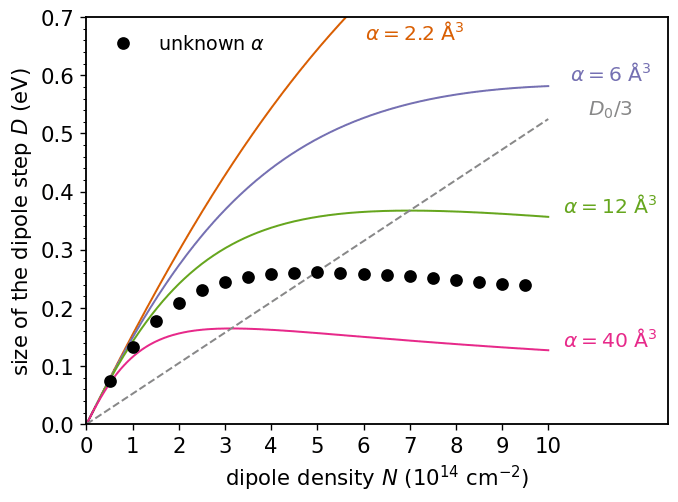

Hi Nokuthula,

The polarisability volume you need for the black dots is $\alpha \approx 20$ Å$^3$. You can check it with one reading from the plot.

Each dipole at the high-k/SiO$_2$ interface sits in the field of its neighbours, which weakens it. The model behind both the curves and the dots writes the step as

$$D = \frac{D_0}{1 + 9\alpha N^{3/2}}$$

where $D_0$ is the step without this weakening, proportional to the dipole density $N$.

Find where the dots meet the dashed line. There $D = D_0/3$, so the denominator is 3 and $9\alpha N^{3/2} = 2$. Read $N$ at that point, convert it (one unit on the axis is 0.01 Å$^{-2}$), and put it into

$$\alpha = \frac{2}{9N^{3/2}}$$

A reading error of 0.1 axis units changes $\alpha$ by only about 3%.

Now look at where the dashed line cuts the green and magenta curves: at their highest points. The dots do the same. At a maximum, a small percentage rise in $N$ must raise $D_0$ and the denominator by the same percentage. With the power 3/2, that happens exactly when the denominator is 3.

This gives you a second route to $\alpha$, from the position of the maximum alone. It is less precise, because the top is so flat that you could easily misplace it by half an axis unit, which shifts $\alpha$ by roughly 15%. But it doesn't need the height of $D_0$, so it checks the crossing: if the dipole charge or length in $D_0$ were wrong, the dashed line would miss the top of the dots.

One caution before you use the 20 elsewhere: the model applies this weakening on top of a dielectric constant for the dipole layer. That is a choice, and $\alpha$ belongs to it.

Best,
Mateo